# Sticking coefficients from the growth per cycle of pulsed ZnTe(001)

When Zn and Te arrive in alternating pulses that do not saturate the surface, the growth per cycle depends on both pulses. This tutorial infers the sticking coefficient of each species from three film thicknesses and follows the measurement errors through to the results.

## The model

ZnTe(001) is represented by a model zinc-blende crystal with an assumed lattice parameter $a$ = 0.6 nm, and all results belong to this model. Each (001) plane holds $N_s=2/a^2$ = 5.56 × 10¹⁴ sites per cm². One Zn plane and one Te plane together add a thickness $h=a/2$ = 0.30 nm, the saturated growth per cycle. The premises are:

- Each surface site is either Te-terminated or Zn-terminated.
- A Zn atom striking a Te-terminated site converts it with a constant probability $s_\mathrm{Zn}$. A Te atom striking a Zn-terminated site converts it with a constant probability $s_\mathrm{Te}$. All other arrivals are reflected.
- Incorporated atoms do not desorb, and the pulses do not overlap.
- Each flux $J$ is constant during its pulse and counts atoms, so a Te₂ molecule counts twice.

During a pulse, the fraction $f$ of sites still available obeys $df/dt=-(sJ/N_s)f$. A Zn pulse of length $t_\mathrm{Zn}$ therefore converts a fraction $p$ of the Te-terminated sites. A Te pulse of length $rt_1$, where $t_1$ is a reference length, converts a fraction $q$ of the Zn-terminated sites:

$$p=1-e^{-\alpha},\quad \alpha=\frac{s_\mathrm{Zn}J_\mathrm{Zn}t_\mathrm{Zn}}{N_s};\qquad q=1-e^{-r\beta},\quad \beta=\frac{s_\mathrm{Te}J_\mathrm{Te}t_1}{N_s}. \tag{1}$$

Let $\theta_m$ be the Te-terminated fraction at the start of cycle $m$. The Zn pulse leaves $(1-p)\theta_m$, and the Te pulse converts a fraction $q$ of the remaining sites:

$$\theta_{m+1}=(1-p)\theta_m+q\,[1-(1-p)\theta_m]=q+(1-p)(1-q)\,\theta_m .$$

The steady state is $\theta^*=q/(p+q-pq)$, and any deviation from it shrinks by the factor $(1-p)(1-q)$ per cycle. In the steady state the Zn uptake $p\theta^*$ equals the Te uptake, so the film is stoichiometric. The growth per cycle, as a fraction of $h$, is

$$g=p\,\theta^*=\frac{pq}{p+q-pq}. \tag{2}$$

Taking the reciprocal separates the two pulses. With $u=1/p$,

$$y\equiv\frac1g=\frac1p+\frac1q-1=u+\frac{1}{e^{r\beta}-1}. \tag{3}$$

## The data

The following values were made for this exercise and are rounded as data are. Three runs share the fluxes $J_\mathrm{Zn}$ = 6 × 10¹⁴ and $J_\mathrm{Te}$ = 8 × 10¹⁴ atoms per cm² per second, and the Zn pulse length $t_\mathrm{Zn}$ = 3.0 s. In each run, $D_i$ is the thickness gained during $n$ = 500 cycles in the steady state, so that $y_i=nh/D_i$.

Each thickness has an independent error with standard deviation $\sigma_D$ = 0.3 nm. In addition, the common thickness scale has a standard uncertainty of 1 %, and each flux has one of 5 %. These error sources are independent. Pulse lengths and $a$ are held fixed, and errors are propagated to first order.

Since $\delta y_i=-y_i\,\delta D_i/D_i$, the random error of $y_i$ is $\sigma_i=y_i\sigma_D/D_i$.

| Run | Te pulse (s) | $r_i$ | $D_i$ (nm) | $y_i$ | $\sigma_i$ |
|---|---|---|---|---|---|
| 1 | 0.5 | 1 | 36.2 | 4.144 | 0.034 |
| 2 | 1.0 | 2 | 61.0 | 2.459 | 0.012 |
| 3 | 3.0 | 6 | 108.4 | 1.384 | 0.0038 |

The problem is to find $p$, $s_\mathrm{Zn}$ and $s_\mathrm{Te}$ with their uncertainties.

A saturating Zn pulse would mean $p=1$ and $g=q$. Equation (1) would then give $s_\mathrm{Te}$ = 0.384 from run 1 but 0.297 from run 3. The model has a single $s_\mathrm{Te}$, so $p$ is kept as an unknown.

## Inverting the two short-pulse runs

Subtracting Eq. (3) for run 2 from that for run 1 removes the Zn term:

$$\Delta=y_1-y_2=\frac{1}{e^\beta-1}-\frac{1}{e^{2\beta}-1}=\frac{1}{2\sinh\beta}.$$

The right side falls monotonically with $\beta$, so each $\Delta>0$ has a unique solution. To recover $u$, use $1/(e^{2\beta}-1)=(\coth\beta-1)/2$ and $\coth\beta=\sqrt{1+4\Delta^2}$ in the equation for run 2:

$$\beta=\operatorname{arsinh}\frac{1}{2\Delta},\qquad u=y_2+\frac12-\sqrt{\Delta^2+\frac14}. \tag{4}$$

The solution is admissible if $u>1$, and then $\alpha=-\ln(1-1/u)$. The data give $\Delta$ = 1.685, $\beta$ = 0.293, $p$ = 0.832 and $\alpha$ = 1.78. From Eq. (1), $s_\mathrm{Te}$ = 0.406 and $s_\mathrm{Zn}$ = 0.551.

## How the thickness errors carry through

Differentiating Eq. (4), with $\Delta/\sqrt{\Delta^2+1/4}=1/\cosh\beta$, gives

$$\delta\beta=-\frac{2\sinh^2\beta}{\cosh\beta}\,(\delta y_1-\delta y_2),\qquad \delta u=-\frac{\delta y_1}{\cosh\beta}+\left(1+\frac{1}{\cosh\beta}\right)\delta y_2 .$$

The independent contributions add in quadrature:

$$\sigma_\beta=\frac{2\sinh^2\beta}{\cosh\beta}\sqrt{\sigma_1^2+\sigma_2^2},\qquad \sigma_u=\frac{\sqrt{\sigma_1^2+(1+\cosh\beta)^2\sigma_2^2}}{\cosh\beta}. \tag{5}$$

From $u=1/(1-e^{-\alpha})$ follows $du/d\alpha=-1/[4\sinh^2(\alpha/2)]$. At fixed fluxes, therefore,

$$\delta p=-p^2\,\delta u,\qquad \frac{\delta s_\mathrm{Zn}}{s_\mathrm{Zn}}=-\frac{4\sinh^2(\alpha/2)}{\alpha}\,\delta u,\qquad \frac{\delta s_\mathrm{Te}}{s_\mathrm{Te}}=\frac{\delta\beta}{\beta}. \tag{6}$$

The two runs determine $s_\mathrm{Te}$ to 2.1 % and $s_\mathrm{Zn}$ to 9.4 %.

Two effects enter the larger Zn error. First, $u$ = 1.20 is what remains of $y_1$ after subtracting a larger Te term, 2.94, which is itself uncertain. Second, Eq. (6) multiplies the error of $u$ by 2.31. This factor grows without bound as $\alpha\to\infty$, so a Zn pulse close to saturation is a poor probe of $s_\mathrm{Zn}$.

## Adding the longer pulse

Run 3 has the smallest Te term and the smallest $\sigma_i$, which makes it the most direct reading of $u$. To use all three runs, take weights $w_i=1/\sigma_i^2$ with sum $W$, and minimize

$$\chi^2=\sum_i w_i\left(y_i-u-\frac{1}{e^{r_i\beta}-1}\right)^2 .$$

Let a bar denote the weighted mean, $\bar z=\sum_i w_iz_i/W$. At fixed $\beta$ the best $u$ is $\bar z$, with $z_i=y_i-1/(e^{r_i\beta}-1)$. A numerical search in the single variable $\beta$ then gives $\beta$ = 0.2879 and $u$ = 1.168, hence $p$ = 0.856 and $\alpha$ = 1.94.

The minimum is $\chi^2$ = 0.71. Three data and two parameters leave one degree of freedom, for which the expected value is 1, so the data are consistent with the model.

For the errors, linearize Eq. (3) about the fit:

$$\delta y_i=\delta u+x_i\,\delta\beta,\qquad x_i=-\frac{r_i}{4\sinh^2(r_i\beta/2)}.$$

This is a weighted straight-line fit with slope $\delta\beta$ and intercept $\delta u$. With $S=\sum_i w_i(x_i-\bar x)^2$, its solution is

$$\delta\beta=\frac1S\sum_i w_i(x_i-\bar x)\,\delta y_i,\qquad \delta u=\overline{\delta y}-\bar x\,\delta\beta . \tag{7}$$

For independent errors, $\overline{\delta y}$ and $\delta\beta$ are uncorrelated because $\sum_i w_i(x_i-\bar x)=0$. Hence

$$\sigma_\beta^2=\frac1S,\qquad \sigma_u^2=\frac1W+\frac{\bar x^2}{S}. \tag{8}$$

The values are $\sigma_\beta$ = 0.0022 and $\sigma_u$ = 0.0059. Through Eq. (6), the third run reduces the relative random error of $s_\mathrm{Zn}$ by a factor of 6.0.

## Calibration errors and the result

A common relative thickness error $\varepsilon$ shifts all three data together, $\delta y_i=-y_i\varepsilon$. Inserting this into Eqs. (7) and (6) gives relative changes of 0.89 $\varepsilon$ in $s_\mathrm{Te}$ and 2.6 $\varepsilon$ in $s_\mathrm{Zn}$.

The fluxes do not enter the fit for $\alpha$ and $\beta$. They enter when Eq. (1) is solved for the sticking coefficients, so a flux error gives $\delta s/s=-\delta J/J$ and leaves $p$ unchanged.

| Source | Relative error of $s_\mathrm{Te}$ (%) | Relative error of $s_\mathrm{Zn}$ (%) |
|---|---|---|
| Random thickness errors | 0.8 | 1.6 |
| Thickness scale | 0.9 | 2.6 |
| Flux | 5.0 | 5.0 |
| Sum in quadrature | 5.1 | 5.8 |

The inferred sticking coefficients of the model are **$s_\mathrm{Te}$ = 0.400 ± 0.021** and **$s_\mathrm{Zn}$ = 0.599 ± 0.035**. Flux calibration is the largest contribution to both errors, and further thickness runs cannot reduce it.

The Zn pulse converts a fraction $p$ = 0.856 ± 0.008 of the available sites, with random and scale errors included. By Eq. (3), $g$ rises toward $p$ as the Te pulse is lengthened. With this Zn pulse the growth per cycle therefore cannot exceed $ph$ = 0.257 ± 0.003 nm, and a closer approach to $h$ requires a larger Zn dose $J_\mathrm{Zn}t_\mathrm{Zn}$.

How much growth can a longer Te pulse still add? The plot shows the growth per cycle $gh$ from Eq. (3) against the Te pulse length, at the fitted $p$ = 0.856 and $s_\mathrm{Te}$ = 0.400 and fixed fluxes, together with the three data $D_i/n$. The fit passes through run 3 at 0.217 nm and levels off at $ph$ = 0.257 nm, whereas the curve for a saturating Zn pulse with the same $s_\mathrm{Te}$ starts with the same slope but rises to $h$ = 0.30 nm.

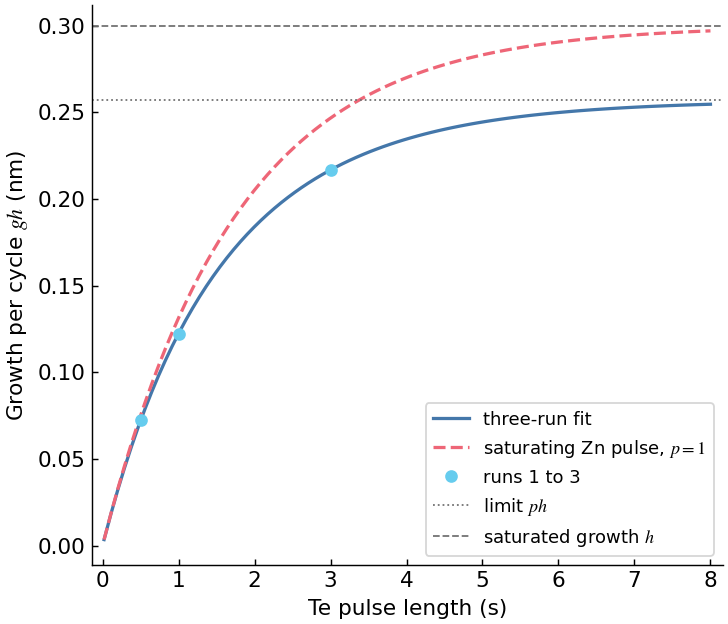

